\section*{Specimen thickness from the Kramers--Kronig sum rule}

For a known beam energy and collection semi-angle, the thickness $t$ of a thin lamella follows from its single-scattering energy-loss spectrum, the area of the zero-loss peak, and the refractive index of the material. The six problems below derive this relation and apply it to a lamella cut through a SiO$_2$ isolation layer. Here $t$ is the path of the beam through the oxide, which is the lamella thickness and not the height of the layer on the wafer.

\textbf{Conventions.} SI units are used. The electron has charge $-e$ with $e>0$, rest mass $m$, speed $v$ and Lorentz factor $\gamma=(1-v^2/c^2)^{-1/2}$. The Bohr radius is $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$. Fields vary as $e^{-i\omega\tau}$ with time $\tau$, so an absorbing medium has a relative permittivity $\varepsilon(\omega)$ with positive imaginary part for $\omega>0$. The energy loss is $E=\hbar\omega>0$. The beam is parallel and normal to the lamella. A round aperture centred on the beam accepts scattering angles $\theta$ up to the semi-angle $b$, and all angles are small and in radians. $I_0$ is the area of the zero-loss peak in counts. $S(E)$ is the number of counts per unit energy from electrons that had one inelastic event and passed the aperture.

\textbf{Premises.} The medium is homogeneous, isotropic and nonmagnetic, and it starts in its ground state. Its permittivity doesn't depend on the wave vector over the accepted angles. Surface losses, retardation of the field in the medium and elastic scattering are neglected. Energy losses are small against the beam energy.

\subsection*{Problem 1: The characteristic angle}

An electron loses energy $E$ and is deflected by $\theta$. Find the wave vector $\mathbf q$ that it transfers to the medium, and express the result through an angle $\theta_E$. Then write $\theta_E$ in terms of the kinetic energy $E_0$.

\textbf{Solution.} Let the beam run along $z$. The total energy is $W=\sqrt{p^2c^2+m^2c^4}$, and its derivative with respect to momentum is the velocity:
\begin{equation}
\frac{dW}{dp}=\frac{pc^2}{W}=v .
\end{equation}
To first order in the transfer, the energy given up is therefore $E=\hbar q_z v$, so that
\begin{equation}
q_z=\frac{E}{\hbar v}=\frac{\omega}{v}.
\end{equation}
The deflection fixes the transverse part. With the electron wave number $k=\gamma mv/\hbar$ it is $q_\perp=k\theta$. Both parts together give
\begin{equation}
q^2=q_\perp^2+q_z^2=k^2(\theta^2+\theta_E^2),\qquad
\theta_E=\frac{q_z}{k}=\frac{E}{\gamma mv^2}.
\label{eq:thetaE}
\end{equation}
The kinetic energy enters through $\gamma=1+E_0/(mc^2)$. Since $v^2/c^2=1-1/\gamma^2$,
\begin{equation}
\gamma mv^2=mc^2\,\frac{\gamma^2-1}{\gamma}
=\frac{E_0(E_0+2mc^2)}{E_0+mc^2}.
\end{equation}
The angle $\theta_E$ grows in proportion to the energy loss. A fixed aperture thus spans fewer characteristic angles at a high loss than at a low one, and the thickness formula has to correct for this.

\subsection*{Problem 2: Loss probability from the permittivity}

Treat the electron as a point charge moving at constant velocity through the medium. Find the braking force of the field that it induces, and from it the probability of a loss per unit path, energy and solid angle.

\textbf{Solution.} The charge density is $-e\,\delta(x)\delta(y)\delta(z-v\tau)$. Each of its Fourier components has frequency $\omega=q_zv$. Poisson's equation in the medium, solved component by component, gives the potential
\begin{equation}
\phi(\mathbf r,\tau)=-\frac{e}{\varepsilon_0}\int\frac{d^3q}{(2\pi)^3}\,
\frac{e^{i(\mathbf q\cdot\mathbf r-q_zv\tau)}}{q^2\,\varepsilon(q_zv)} .
\end{equation}
The force on the electron along $z$ is $F_z=e\,\partial\phi/\partial z$, taken at the position of the electron, where the exponential equals one:
\begin{equation}
F_z=-\frac{e^2}{\varepsilon_0}\int\frac{d^3q}{(2\pi)^3}\,
\frac{iq_z}{q^2\,\varepsilon(q_zv)} .
\end{equation}
Now put $q_z=\omega/v$ and $dq_z=d\omega/v$. A real field requires $\varepsilon(-\omega)=\varepsilon^*(\omega)$, so the real part of $1/\varepsilon$ is even in $\omega$ and the imaginary part is odd. The real part is multiplied by the odd factor $\omega$ and cancels between symmetric limits. The imaginary part contributes equally from both signs of $\omega$:
\begin{equation}
-F_z=\frac{e^2}{4\pi^3\varepsilon_0v^2}\int d^2q_\perp\int_0^\infty d\omega\,
\frac{\omega\,\mathrm{Im}[-1/\varepsilon(\omega)]}{q_\perp^2+\omega^2/v^2}.
\label{eq:force}
\end{equation}
The integrand resolves the energy lost per unit path by transverse wave vector and frequency. For $q_\perp$ within the aperture the transverse integral is finite.

The medium takes up energy in quanta $E=\hbar\omega$. Let $P\,dE\,d^2q_\perp$ be the mean number of such events per unit path. The energy lost per unit path is then the integral of $E\,P$, while $\omega\,d\omega=E\,dE/\hbar^2$. Comparison with Eq.~(\ref{eq:force}) gives
\begin{equation}
P=\frac{e^2}{4\pi^3\varepsilon_0\hbar^2v^2}\,
\frac{\mathrm{Im}[-1/\varepsilon]}{q_\perp^2+\omega^2/v^2}
=\frac{1}{\pi^2a_0mv^2}\,
\frac{\mathrm{Im}[-1/\varepsilon]}{q_\perp^2+\omega^2/v^2},
\end{equation}
where the second form uses the definition of $a_0$. For small angles $d^2q_\perp=k^2d\Omega$. With Eq.~(\ref{eq:thetaE}) the factors $k^2$ cancel, and the number $N$ of events obeys
\begin{equation}
\frac{d^3N}{dz\,dE\,d\Omega}=\frac{1}{\pi^2a_0mv^2}\,
\frac{\mathrm{Im}[-1/\varepsilon(E)]}{\theta^2+\theta_E^2}.
\label{eq:ddcs}
\end{equation}
The rest mass $m$ in the prefactor comes from $a_0$, and $v$ is the relativistic speed. The prefactor therefore contains $mv^2$, whereas $\theta_E$ contains $\gamma mv^2$.

\subsection*{Problem 3: The single-scattering spectrum}

Integrate the loss probability over the aperture. Then find $S(E)$ for a lamella of thickness $t$, given that the inelastic events are independent.

\textbf{Solution.} A ring of the aperture has solid angle $2\pi\theta\,d\theta$, so
\begin{equation}
\int_0^b\frac{2\pi\theta\,d\theta}{\theta^2+\theta_E^2}
=\pi\ln\left(1+\frac{b^2}{\theta_E^2}\right)\equiv\pi L(E).
\end{equation}
The mean number of accepted events per unit path and energy is thus
\begin{equation}
P_b(E)=\frac{L(E)}{\pi a_0mv^2}\,\mathrm{Im}\left[-\frac{1}{\varepsilon(E)}\right].
\end{equation}

Let $\lambda$ be the mean free path for inelastic events of every angle and energy. With $I_{\mathrm{in}}$ incident electrons, those without any event form the zero-loss peak, and $I_0=I_{\mathrm{in}}e^{-t/\lambda}$. An electron counted in $S(E)$ has no event down to some depth $z$, then one accepted event, and no event over the remaining path $t-z$. Summing over the depth gives
\begin{equation}
S(E)=I_{\mathrm{in}}P_b(E)\int_0^t e^{-z/\lambda}e^{-(t-z)/\lambda}\,dz
=I_{\mathrm{in}}\,t\,e^{-t/\lambda}P_b(E).
\end{equation}
The exponential is the one in $I_0$. Hence
\begin{equation}
S(E)=\frac{I_0\,t}{\pi a_0mv^2}\,L(E)\,
\mathrm{Im}\left[-\frac{1}{\varepsilon(E)}\right].
\label{eq:S}
\end{equation}
Normalising to the zero-loss area removes both the beam current and the unknown $\lambda$. What remains unknown is the product of $t$ and the loss function $\mathrm{Im}[-1/\varepsilon]$. The shape of the spectrum gives the loss function up to a constant factor, so one further condition is needed to separate the two.

\subsection*{Problem 4: The sum rule that fixes the scale}

Show that causality ties the integral of the loss function, weighted by $1/E$, to the refractive index $n$ of an insulator at low frequency. Check the rule on a damped oscillator.

\textbf{Solution.} The function $\chi(\omega)=1/\varepsilon(\omega)-1$ describes the induced potential that follows an external charge. Causality makes it analytic in the upper half of the complex frequency plane. At high frequency it falls off as $\omega^{-2}$. Integrate $\chi(\omega)/\omega$ along the real axis, passing above the origin on a small semicircle, and close the path with a large arc in the upper half plane. The path encloses no pole and the large arc contributes nothing in the limit. The small semicircle runs clockwise and contributes $-i\pi\chi(0)$. With $\mathcal P$ for the principal value,
\begin{equation}
\mathcal P\int_{-\infty}^{\infty}\frac{\chi(\omega)}{\omega}\,d\omega=i\pi\chi(0).
\end{equation}
In an insulator $\chi(0)$ is real. The imaginary part of $\chi$ is odd, so the imaginary part of the integrand is even, and the integral is twice that over positive frequencies:
\begin{equation}
2\int_0^\infty\frac{\mathrm{Im}[1/\varepsilon(\omega)]}{\omega}\,d\omega
=\pi\left[\frac{1}{\varepsilon(0)}-1\right].
\end{equation}
Change the sign on both sides and use $d\omega/\omega=dE/E$:
\begin{equation}
\frac{2}{\pi}\int_0^\infty\mathrm{Im}\left[-\frac{1}{\varepsilon(E)}\right]
\frac{dE}{E}=1-\frac{1}{\varepsilon(0)}=1-\frac{1}{n^2}.
\label{eq:sum}
\end{equation}
Here $\varepsilon$ stands for the response of the electrons alone, without lattice vibrations. Its low-frequency limit is $n^2$, where $n$ is the electronic refractive index. The static permittivity that sets a capacitance includes the lattice and doesn't belong in this equation.

For the check, take an oscillator with resonance energy $E_r$, strength $E_p$ and damping $\Gamma_r$:
\begin{equation}
\varepsilon(E)=1+\frac{E_p^2}{E_r^2-E^2-i\Gamma_rE}.
\end{equation}
Its loss function is
\begin{equation}
\mathrm{Im}\left[-\frac1\varepsilon\right]=
\frac{E_p^2\,\Gamma_rE}{(E_r^2+E_p^2-E^2)^2+\Gamma_r^2E^2}.
\end{equation}
The standard integral $\int_0^\infty dE/[(A^2-E^2)^2+\Gamma_r^2E^2]=\pi/(2\Gamma_rA^2)$ with $A^2=E_r^2+E_p^2$ turns the left side of Eq.~(\ref{eq:sum}) into $E_p^2/(E_r^2+E_p^2)$. The right side, with $\varepsilon(0)=1+E_p^2/E_r^2$, has the same value. The damping has dropped out: it broadens the peak but leaves the weighted area unchanged.

\subsection*{Problem 5: The thickness formula}

Combine the spectrum with the sum rule and solve for $t$. Then rewrite the result for a spectrum stored in channels.

\textbf{Solution.} Divide Eq.~(\ref{eq:S}) by $E\,L(E)$ and integrate over all losses. The division by $L(E)$ removes the aperture factor at each energy, and Eq.~(\ref{eq:sum}) supplies the remaining integral:
\begin{equation}
\int_0^\infty\frac{S(E)}{E\,L(E)}\,dE
=\frac{I_0t}{\pi a_0mv^2}\,\frac{\pi}{2}\left(1-\frac{1}{n^2}\right).
\end{equation}
Solving for the thickness gives
\begin{equation}
t=\frac{2a_0mv^2}{I_0(1-1/n^2)}\int_0^\infty
\frac{S(E)\,dE}{E\,\ln(1+b^2/\theta_E^2)}.
\label{eq:t}
\end{equation}
The logarithm depends on $E$ through $\theta_E$ and has to stay inside the integral. Neither the density of the material nor its inelastic mean free path appears.

A detector stores the counts $N_j=S(E_j)\,\Delta$ in channels of width $\Delta$ centred at $E_j$. The midpoint rule replaces the integral by a sum in which the channel width is already contained in the counts:
\begin{equation}
t\approx\frac{2a_0mv^2}{1-1/n^2}\sum_j\frac{N_j}{I_0}\,\frac{1}{E_j\,L(E_j)} .
\end{equation}
Both $N_j$ and $I_0$ are counts, so a common gain factor cancels. If the zero-loss peak and the loss region are recorded with different exposures, the two have to be brought to the same exposure first.

\subsection*{Problem 6: A SiO$_2$ isolation layer at 80 kV}

A lamella through a SiO$_2$ isolation layer is examined at 80 kV with a collection semi-angle of 10 mrad. The refractive index is $n=$ 1.46. The single-scattering spectrum is a made-up record, described between $E_1=$ 8 eV and $E_2=$ 200 eV by
\begin{equation}
\frac{S(E)}{I_0}=s_m\,\frac{\Gamma^2E_mE}{(E^2-E_m^2)^2+\Gamma^2E^2}
\label{eq:fit}
\end{equation}
and taken as zero outside this range. Its parameters are $E_m=$ 23 eV, $\Gamma=$ 15 eV and $s_m=$ 20 per keV, where $s_m$ is the value of $S/I_0$ at $E=E_m$.

(a) Find the thickness. (b) Find the loss function at $E_m$ and the mean free path for accepted losses. (c) Find how the thickness responds to errors in the index, in the semi-angle and in the removal of the zero-loss tail.

\textbf{Solution (a).} The beam data come first. The Lorentz factor is $\gamma=$ 1.157, which gives $v/c=$ 0.502 and $mv^2=$ 129 keV. At $E_m$ the characteristic angle is 0.154 mrad, and the logarithm is $L(E_m)=$ 8.34.

The factor in front of the integral, with $I_0$ moved into the integrand, is
\begin{equation}
C=\frac{2a_0mv^2}{1-1/n^2},
\end{equation}
and its value is 25.7 keV nm. For the integral, set $x=E/E_m$ and $g=\Gamma/E_m$, and let $\theta_m$ be the characteristic angle at $E_m$. Then $\theta_E=\theta_mx$, and Eq.~(\ref{eq:fit}) gives
\begin{equation}
J=\int_{E_1}^{E_2}\frac{S(E)}{I_0\,E\,L(E)}\,dE
=s_m\int_{E_1/E_m}^{E_2/E_m}
\frac{g^2\,dx}{[(x^2-1)^2+g^2x^2]\,\ln[1+b^2/(\theta_mx)^2]} .
\end{equation}
Numerical integration yields $J=$ 2.03 per keV. The thickness $t=CJ$ is
\begin{center}
$t=$ 52.2 nm.
\end{center}
It rests on the made-up record and on the premises stated at the start.

\textbf{Solution (b).} With $t$ known, Eq.~(\ref{eq:S}) gives the loss function on an absolute scale. At $E_m$ it is
\begin{equation}
\mathrm{Im}\left[-\frac{1}{\varepsilon(E_m)}\right]
=\frac{\pi a_0mv^2s_m}{t\,L(E_m)},
\end{equation}
which is 0.985. The mean free path $\lambda_b$ for losses inside the aperture is defined by $1/\lambda_b=\int P_b\,dE$. Since $S=I_0tP_b$,
\begin{equation}
\lambda_b=\frac{t}{\int S(E)\,dE/I_0}.
\end{equation}
The area ratio in the denominator is 0.379, so $\lambda_b=$ 138 nm. At another point of the same oxide, with the same voltage and aperture, the area ratio multiplied by this $\lambda_b$ gives the local thickness without a new evaluation of the sum rule.

\textbf{Solution (c).} \emph{Index.} The index enters through $1/(1-1/n^2)$. Differentiation gives, to first order,
\begin{equation}
\frac{\delta t}{t}=-\frac{2\,\delta n}{n(n^2-1)}.
\end{equation}
An index entered too high by 0.01 makes the thickness too small by 1.2\,\%. The factor $n^2-1$ in the denominator makes the same index error weigh more in a material of lower index.

\emph{Semi-angle.} If half the true semi-angle is entered, each logarithm comes out too small and the thickness too large. Repeating the integral with $b/2$ gives 62.4 nm in place of 52.2 nm.

The semi-angle entered in the thickness formula is varied in the plot, while the recorded spectrum, the voltage of 80 kV and the index $n=$ 1.46 are held fixed; the vertical line marks the true semi-angle of 10 mrad. The calculated thickness falls as the entered angle grows, and the curve is steeper on the low side. An angle entered too small therefore shifts the thickness more than one entered too large by the same amount.

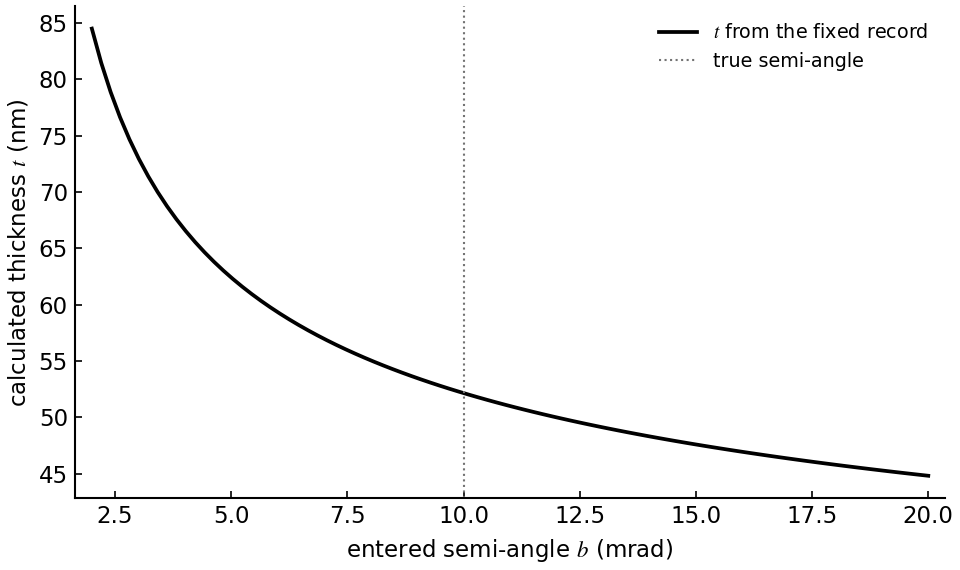

\emph{Zero-loss tail.} Suppose that subtraction of the zero-loss peak leaves an assumed constant residue of $S/I_0=$ 0.5 per keV between an assumed lower limit of 3 eV and $E_1$. Equation~(\ref{eq:t}) is linear in $S$, so the residue adds its own contribution to the thickness, here 1.11 nm. The same residue over a window of the same width that starts at an assumed 50 eV adds 0.183 nm. The weight $1/[E\,L(E)]$ causes the difference. In this example, removing the residue just below $E_1$ therefore changes the calculated thickness more than removing the same residue in the higher window.